# The modified Fowler yield of a silicide Schottky detector

A silicide Schottky detector absorbs light in a metallic layer and delivers a current when the excited carriers cross a barrier into the adjoining semiconductor. Its **internal yield** $Y$ is the number of carriers collected per photon absorbed in the metal. We derive $Y$ as a function of the photon energy $h\nu$, the barrier height $\phi$ and the Fermi energy $E_F$, for electrons and for holes, and find the conditions under which it takes the modified Fowler form

$$Y\simeq\frac{(h\nu-\phi)^2}{8E_F\,h\nu}.$$

At each **Predict** stop, work out your answer before reading on.

## 1. Premises

The metal fills the half-space $z<0$ and the semiconductor the half-space $z>0$. The polar angle $\theta$ of a carrier's velocity is measured from the $+z$ axis, so a carrier with $\theta=0$ heads straight for the interface. The barrier $\phi$ is a positive energy, and $e$ is the positive elementary charge.

**P1. Emitter.** The metal has one free-electron band, $E=\hbar^2k^2/2m$, with wave vector $\mathbf k$ and mass $m$. All state energies $E$ are measured from the bottom of this band. States are filled up to $E_F$ and empty above it, with no thermal broadening. The emitter is thick: it has no second surface that could send a carrier back.

**P2. Excitation.** Each absorbed photon lifts one electron from a filled state to an empty one and leaves one hole. The depth of the hole below the Fermi level is uniformly distributed between $0$ and $h\nu$. We require $h\nu<E_F$, so that all these depths lie within the band. The photon energy is below the band gap of the semiconductor, which is taken to be transparent.

**P3. Directions.** The velocities of the excited carriers are distributed isotropically at every energy.

**P4. Flight.** A carrier travels in a straight line without losing energy. One that moves away from the interface, or is reflected by it, is lost.

**P5. Interface.** The interface is flat, and a crossing conserves the energy and the component of the wave vector parallel to it. The receiving band of the semiconductor is a single isotropic parabolic band of mass $m_s>0$, with its extremum at zero wave vector. An arriving carrier crosses with probability one if that band has a propagating state with the same energy and parallel wave vector. Otherwise it is reflected.

**P6. Collection.** The receiving band is the conduction band of an n-type semiconductor or the valence band of a p-type one. The barrier $\phi$ is the distance from the Fermi level to the edge of that band at the interface. The depletion field collects every majority carrier that crosses and returns every minority carrier to the metal.

## 2. One notation for electrons and holes

Define the **excitation energy** $\varepsilon\ge0$ of a carrier as its distance from the Fermi level, counted upward for an electron and downward for a hole. Introduce a sign $s$, with $s=+1$ for electrons and $s=-1$ for holes. The state that holds the excited electron, or that has been emptied to make the hole, then has the energy

$$E=E_F+s\varepsilon .$$

We label a hole by the wave vector of the empty state. A vacancy in a wave packet moves with that packet, so the group velocity in the metal is $\hbar\mathbf k/m$ for both kinds of carrier.

> **Predict.** A hole is made "hotter" by increasing $\varepsilon$. Does the magnitude of its wave vector in the metal grow or shrink?

It shrinks, because a hotter hole is an empty state deeper inside the Fermi sphere. A hotter electron lies farther outside the sphere and has a larger wave vector. By P1, both cases are contained in

$$\frac{\hbar^2k^2}{2m}=E_F+s\varepsilon . \tag{1}$$

By P6 the edge of the receiving band lies above the Fermi level for electrons and below it for holes, at the energy

$$E_b=E_F+s\phi . \tag{2}$$

A conduction band curves upward from its edge and a valence band curves downward. With $\mathbf q$ the wave vector in the semiconductor, the receiving band is therefore

$$E=E_b+s\,\frac{\hbar^2q^2}{2m_s}. \tag{3}$$

## 3. The yield as an average over energy

> **Predict.** P2 fixes the distribution of the hole's excitation energy. What is the distribution for the electron?

The electron ends up $h\nu$ above the state it left, so the two excitation energies add up to $h\nu$. The map $\varepsilon\to h\nu-\varepsilon$ reflects the interval from $0$ to $h\nu$ onto itself without stretching it. The electron's excitation energy is thus uniform on the same interval. For either carrier, the normalised probability of an excitation energy between $\varepsilon$ and $\varepsilon+d\varepsilon$ is $d\varepsilon/h\nu$.

Let $P(\varepsilon)$ be the probability that a carrier of excitation energy $\varepsilon$ crosses the interface. Each photon makes one carrier of the collected kind, and by P6 each such carrier that crosses is counted. The law of total probability gives

$$Y=\frac{1}{h\nu}\int_0^{h\nu}P(\varepsilon)\,d\varepsilon . \tag{4}$$

The factor $h\nu$ in the denominator of the final result enters here, as the normalisation of the energy distribution.

## 4. The escape cone

> **Predict.** Is $\varepsilon>\phi$ enough for a carrier that reaches the interface to cross it? Use both conservation laws of P5.

Start with energy. Equating $E_F+s\varepsilon$ to the right side of (3), and inserting (2), gives

$$s\varepsilon=s\phi+s\,\frac{\hbar^2q^2}{2m_s}.$$

The sign $s$ cancels, leaving

$$\frac{\hbar^2q^2}{2m_s}=\varepsilon-\phi . \tag{5}$$

For $\varepsilon<\phi$ there is no real $q$, and $P(\varepsilon)=0$. By (4), the yield vanishes for $h\nu\le\phi$. From here on we take $h\nu>\phi$.

Now use the parallel wave vector. In the metal its magnitude is $k\sin\theta$, and it keeps this value in the semiconductor. The normal component there obeys

$$q_z^2=q^2-k^2\sin^2\theta .$$

A propagating state requires $q_z^2>0$. When this holds, the two roots $\pm q_z$ have opposite normal group velocities, so one of them carries the carrier away from the interface into the semiconductor. The condition for crossing is thus $\sin^2\theta<q^2/k^2$.

Define the mass ratio $\mu=m_s/m$. Dividing (5) by (1) gives

$$u(\varepsilon)\equiv\frac{q^2}{k^2}=\frac{\mu\,(\varepsilon-\phi)}{E_F+s\varepsilon}. \tag{6}$$

As long as $u<1$, sufficient energy is not enough. The velocity must also lie inside an **escape cone** about the normal, with a half-angle $\theta_c$ given by

$$\sin^2\theta_c=u(\varepsilon). \tag{7}$$

At $\varepsilon=\phi$ the cone is closed: the state at the band edge has $q=0$ and can accept no parallel wave vector.

To follow the opening of the cone, introduce the excess energies of the carrier and of the photon,

$$x=\varepsilon-\phi,\qquad \Delta=h\nu-\phi,\qquad 0\le x\le\Delta .$$

Since $E_F+s\varepsilon=E_b+sx$, equation (6) and its derivative read

$$u=\frac{\mu x}{E_b+sx},\qquad \frac{du}{dx}=\frac{\mu E_b}{(E_b+sx)^2}. \tag{8}$$

The inequalities $\phi<h\nu<E_F$ make $E_b$ and $E_b+sx$ positive for both signs of $s$. The cone therefore widens steadily with energy and is widest at $x=\Delta$, where $u$ takes the value

$$u_m=\frac{\mu\Delta}{E_F+s\,h\nu}. \tag{9}$$

We restrict the photon energy to the range in which $u_m<1$, so that (7) defines a cone for every excited carrier above the barrier.

## 5. The fraction of carriers inside the cone

> **Predict.** Should the directions inside the cone be weighted by solid angle alone, or by solid angle times the normal velocity, which is proportional to $\cos\theta$?

By solid angle alone. We are following each created carrier to its fate. Under P4, a carrier that starts obliquely toward the interface takes longer to arrive than one that starts along the normal, but it arrives all the same. The probability of a direction is the probability of being created with it.

By P3 that probability is $d\Omega/4\pi$, where $d\Omega$ is the element of solid angle. Integration over the azimuth gives $2\pi$, so

$$P=\frac{2\pi}{4\pi}\int_0^{\theta_c}\sin\theta\,d\theta=\frac{1-\cos\theta_c}{2}.$$

The opposite cone, about the $-z$ axis, contributes nothing, because the thick emitter has no surface to turn those carriers round. Using (7),

$$P=\frac12\left(1-\sqrt{1-u}\right). \tag{10}$$

Substituting (8) and (10) into (4), and changing the variable from $\varepsilon$ to $x$, gives the yield of the model as a single integral:

$$Y=\frac{1}{2h\nu}\int_0^{\Delta}\left[1-\sqrt{1-\frac{\mu x}{E_b+sx}}\;\right]dx . \tag{11}$$

No expansion has been made so far.

## 6. The threshold law

> **Predict.** With what power of $\Delta$ does the yield start at threshold? Count one contribution from the range of energies and one from the size of the cone.

For small $u$, the binomial series $\sqrt{1-u}=1-u/2-u^2/8-\dots$ turns (10) into

$$P=\frac u4+\frac{u^2}{16}+O(u^3). \tag{12}$$

To first order in $x$, equation (8) gives $u=\mu x/E_b$. The escape probability therefore rises linearly from the barrier:

$$P\simeq\frac{\mu x}{4E_b}.$$

Call the yield obtained from this leading term $Y_0$. It is

$$Y_0=\frac{1}{h\nu}\int_0^\Delta\frac{\mu x}{4E_b}\,dx=\frac{\mu\Delta^2}{8E_b\,h\nu}.$$

Restoring the original variables gives the **modified Fowler law**:

$$\boxed{\,Y_0=C\,\frac{(h\nu-\phi)^2}{h\nu},\qquad C=\frac{\mu}{8\,(E_F+s\phi)}\,} \tag{13}$$

The power is two, as the factorisation

$$Y_0=\frac{\Delta}{h\nu}\times\frac{\mu\Delta}{8E_b}$$

shows. The first factor is the fraction of carriers that have enough energy. The second is their mean escape probability to leading order. Each is proportional to $\Delta$.

> **Predict.** The number $8$ is a product of three factors of $2$. Where did each one enter?

The first entered because half of the carriers move away from the interface. The second comes from the narrow cone, for which $1-\cos\theta_c\simeq\tfrac12\sin^2\theta_c$. The third comes from averaging a linearly rising probability over the interval from $0$ to $\Delta$, which gives half of its final value.

> **Predict.** Which two further conditions reduce the coefficient $C$ to $1/8E_F$?

The masses must be equal, $\mu=1$, and the barrier must be small compared with the Fermi energy, $\phi\ll E_F$. The sign $s$ then drops out, and electrons and holes share the form

$$\boxed{\,Y_F=\frac{(h\nu-\phi)^2}{8E_F\,h\nu}\,} \tag{14}$$

The effect of this last step follows by dividing (14) by (13):

$$\frac{Y_F}{Y_0}=\frac1\mu\left(1+\frac{s\phi}{E_F}\right). \tag{15}$$

For equal masses, $Y_F$ exceeds $Y_0$ by the fraction $\phi/E_F$ for electrons and falls short of it by the same fraction for holes. The ratio (15) does not contain $h\nu$, so this difference persists right down to threshold.

## 7. How near is "near threshold"?

We can bound the difference between the integral (11) and the law (13) without using a series. Multiply the numerator and denominator of (10) by $1+\sqrt{1-u}$:

$$P=\frac u4\,g(u),\qquad g(u)=\frac{2}{1+\sqrt{1-u}}.$$

Inserting (8) in the first factor separates the leading term from two multipliers:

$$P=\frac{\mu x}{4E_b}\cdot\frac{E_b}{E_b+sx}\cdot g(u). \tag{16}$$

> **Predict.** For holes, is each multiplier larger or smaller than one? Does $Y_0$ then lie above or below $Y$?

The function $g$ increases with $u$ and has $g(0)=1$, so it lies between $1$ and $g(u_m)$. The middle factor changes monotonically from $1$ at $x=0$ to

$$r=\frac{E_F+s\phi}{E_F+s\,h\nu}$$

at $x=\Delta$. For holes $r>1$, and for electrons $r<1$. The first factor in (16) is non-negative, so the bounds on the multipliers survive integration over $x$. The result is

$$1\le\frac{Y}{Y_0}\le r\,g(u_m)\qquad\text{(holes)}, \tag{17}$$

$$r\le\frac{Y}{Y_0}\le g(u_m)\qquad\text{(electrons)}. \tag{18}$$

For holes both multipliers are at least one, and $Y_0$ is a lower bound on the yield.

As $\Delta\to0$, we have $r\to1$ and $u_m\to0$. The upper and lower bounds both tend to one, which proves that $Y/Y_0\to1$ for either carrier. Because $r=1/(1+s\Delta/E_b)$ and $u_m=r\mu\Delta/E_b$, the bounds are close to one when

$$\Delta\ll E_b\qquad\text{and}\qquad\mu\Delta\ll E_b . \tag{19}$$

These inequalities, together with P1 to P6, are the range of validity of (13). The excess energy is compared with $E_b$, and no condition $\Delta\ll\phi$ is needed. The form (14) requires $\mu=1$ and $\phi\ll E_F$ in addition.

### The first correction

To find the leading departure from (13), expand (8) one order further:

$$u=\frac{\mu x}{E_b}-\frac{s\mu x^2}{E_b^2}+O(x^3).$$

In (12), the term $u/4$ now supplies $-s\mu x^2/4E_b^2$, and the term $u^2/16$ supplies $\mu^2x^2/16E_b^2$. Collecting them,

$$P=\frac{\mu x}{4E_b}+\frac{\mu(\mu-4s)\,x^2}{16E_b^2}+O(x^3).$$

The second term contributes $\mu(\mu-4s)\Delta^3/(48E_b^2\,h\nu)$ to the yield. Factoring out $Y_0$ gives the yield through third order in $\Delta$:

$$Y_1=Y_0\left[1+\frac{(\mu-4s)\,\Delta}{6E_b}\right]. \tag{20}$$

For holes the correction is positive at every mass ratio, in agreement with (17). For equal masses it is $+5\Delta/6E_b$ for holes and $-\Delta/2E_b$ for electrons.

## 8. A check in closed form

> **Predict.** Take electrons with $\mu=1$. Rewrite the crossing condition in terms of the kinetic energy of the motion normal to the interface. What does it say?

With $s=+1$ and $\mu=1$, equations (7) and (8) give

$$\cos^2\theta_c=1-\frac{x}{E_b+x}=\frac{E_b}{E_b+x}.$$

The electron's kinetic energy in the metal is $E_b+x$. The condition $\theta<\theta_c$ becomes $(E_b+x)\cos^2\theta>E_b$, or

$$\frac{\hbar^2k_z^2}{2m}>E_F+\phi .$$

The normal kinetic energy must exceed the height of the band edge above the bottom of the metal's band. This is why the Fermi energy appears in the denominator of the yield: the excess $x$ is a small part of the electron's whole kinetic energy, and the parallel motion may take up no more than that part.

The integral (11) is now elementary:

$$Y=\frac{1}{2h\nu}\int_0^\Delta\left[1-\frac{\sqrt{E_b}}{\sqrt{E_b+x}}\right]dx=\frac{\Delta-2\sqrt{E_b}\left(\sqrt{E_b+\Delta}-\sqrt{E_b}\right)}{2h\nu}.$$

The numerator equals $(E_b+\Delta)-2\sqrt{E_b(E_b+\Delta)}+E_b$, which is a perfect square. Hence

$$Y=\frac{\left(\sqrt{E_F+h\nu}-\sqrt{E_F+\phi}\right)^2}{2h\nu}. \tag{21}$$

Writing the difference of the roots as $\Delta$ divided by their sum, and dividing by (13), we obtain

$$\frac{Y}{Y_0}=\frac{4}{\left(1+\sqrt{1+\Delta/E_b}\right)^2}=1-\frac{\Delta}{2E_b}+\dots$$

This reproduces both the threshold coefficient of (13) and the correction in (20).

## 9. The role of loss-free flight

For this section, relax P4. Let a carrier have a mean free path $\ell$, independent of energy, and let any collision remove it. Let the light enter through the semiconductor and be absorbed at depth $\zeta=-z$ with probability density $\kappa e^{-\kappa\zeta}$, where $\kappa$ is the absorption coefficient of the metal.

> **Predict.** Do the collisions change the power of $\Delta$ at threshold, the coefficient, or both?

A carrier with direction cosine $\xi=\cos\theta>0$ must travel the distance $\zeta/\xi$, and survives with probability $e^{-\zeta/\ell\xi}$. Averaging over the depth of creation gives

$$w(\xi)=\int_0^\infty\kappa e^{-\kappa\zeta}e^{-\zeta/\ell\xi}\,d\zeta=\frac{\kappa\ell\xi}{1+\kappa\ell\xi}.$$

The escape probability becomes $\tfrac12\int_{\cos\theta_c}^1w(\xi)\,d\xi$. The function $w$ increases with $\xi$, and every direction inside an escape cone has $\xi\ge\sqrt{1-u_m}$. The yield with collisions, $Y_\ell$, therefore satisfies

$$w\!\left(\sqrt{1-u_m}\right)Y\le Y_\ell\le w(1)\,Y .$$

At threshold the two bounds meet, and

$$\frac{Y_\ell}{Y}\to\frac{\kappa\ell}{1+\kappa\ell}. \tag{22}$$

The power remains two, and the coefficient is reduced by this factor. The loss-free result is recovered for $\kappa\ell\gg1$, when the light is absorbed in a layer much thinner than the mean free path. We now return to P4.

## 10. Consequences for the detector

> **Predict.** Which function of the yield gives a straight line when plotted against photon energy in the range (19)?

Multiply (13) by $h\nu$ and take the square root:

$$\sqrt{Y_0\,h\nu}=\sqrt C\,(h\nu-\phi). \tag{23}$$

The line meets the energy axis at $\phi$, and its squared slope is $C$. Since $\mu$ and $E_F$ enter through the single combination $\mu/(E_F+s\phi)$, this line cannot determine them separately.

An absorbed optical power $W$ corresponds to $W/h\nu$ absorbed photons per unit time and so to a current $eYW/h\nu$. The responsivity per absorbed power is

$$\mathcal R=\frac{eY}{h\nu}. \tag{24}$$

With $c$ the speed of light, the vacuum wavelength is $\lambda=hc/h\nu$, and the yield vanishes beyond the cutoff wavelength $\lambda_c=hc/\phi$. Inserting (13) in (24), and using $\phi/h\nu=\lambda/\lambda_c$, gives the threshold form

$$\mathcal R_0=eC\left(1-\frac{\lambda}{\lambda_c}\right)^2,\qquad\lambda<\lambda_c .$$

## 11. Numerical illustration: CoSi₂ on p-type silicon

Take a CoSi₂ contact on p-type silicon with a given barrier of 0.44 eV, illuminated at a wavelength of 1550 nm. The collected carriers are holes, so $s=-1$. We describe the contact by P1 to P6, with an assumed Fermi energy of 5 eV and an assumed mass ratio $\mu$ of 1. These two values are parameters of the model, and the yields below are the model's, not those of the materials.

**Energies.** The photon energy is 0.800 eV. It lies below the assumed Fermi energy and below the silicon band gap $E_g$ of 1.12 eV (compiled value at 300 K, Wing 2021), as P2 requires. It exceeds the barrier by an energy $\Delta$ of 0.360 eV, and the cutoff wavelength is 2818 nm.

At the interface the conduction band edge lies $E_g-\phi$, or 0.68 eV, above the Fermi level. This is less than the photon energy, so some excited electrons can enter the conduction band. They are minority carriers, and by P6 they add nothing to the yield.

**Cone.** The valence band edge $E_b=E_F-\phi$ lies at 4.56 eV, which makes the expansion parameter $\Delta/E_b$ equal to 0.0789. Equation (9) gives 0.0857 for $u_m$, so the condition $u_m<1$ is met. The widest escape cone has a half-angle of 17.0°, and by (10) the hottest holes escape with a probability of 2.19 %.

> **Predict.** Put $Y_F$, $Y_0$ and the integral $Y$ in increasing order before reading the table.

For holes with equal masses, (15) gives $Y_F<Y_0$, and (17) places $Y$ above $Y_0$.

| Expression | Equation | Internal yield (%) |
|---|---|---|
| Small-barrier form $Y_F$ | (14) | 0.405 |
| Threshold law $Y_0$ | (13) | 0.444 |
| With first correction, $Y_1$ | (20) | 0.473 |
| Integral $Y$, by quadrature | (11) | 0.476 |
| Upper bound $Y_0\,r\,g(u_m)$ | (17) | 0.493 |

The small-barrier form lies 8.8 % below the threshold law, which is the fraction $\phi/E_F$. The threshold law in turn lies 6.7 % below the integral. Including the first correction brings the result to within one percent of the integral.

The root $\sqrt{Y\,h\nu}$ is plotted against photon energy for holes, with $\phi$ = 0.44 eV, $E_F$ = 5 eV and $\mu$ = 1 held fixed and the 0.800 eV of this example marked. The integral leaves the threshold along the straight line (23) of the threshold law and bends above it as $\Delta$ grows. The small-barrier form gives a line with the same intercept $\phi$ but a smaller slope, so it has the right cutoff and too small a coefficient even at threshold.

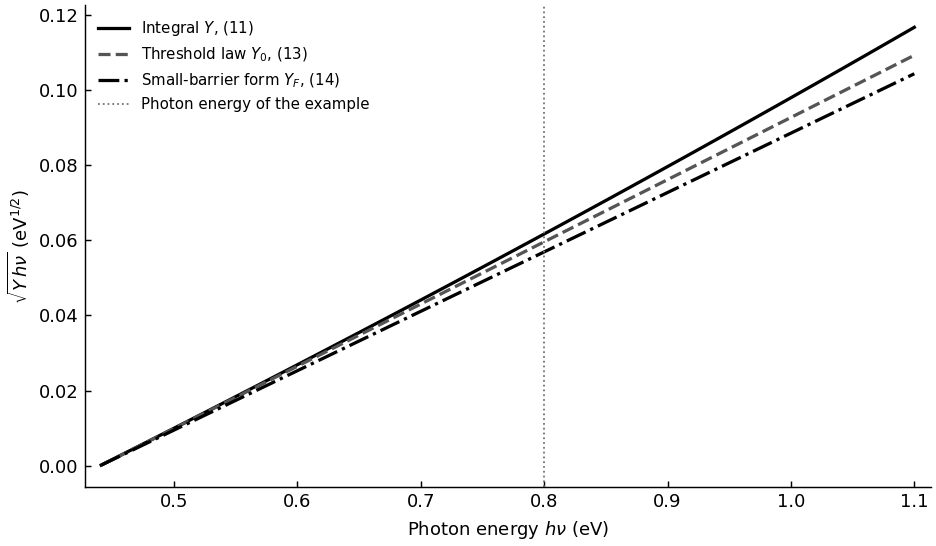

> **Predict.** Which removes the larger share of the holes that face it, the energy condition or the direction condition?

The fraction $\Delta/h\nu$ of holes with enough energy is 45.0 %. Of these, the fraction that start inside their escape cones is 1.06 %, so the direction condition is the stronger restriction. The product of the two fractions is the model's internal yield of 0.476 %, or one collected hole per 210 absorbed photons. By (24), this gives a responsivity of 5.94 mA per watt of absorbed power.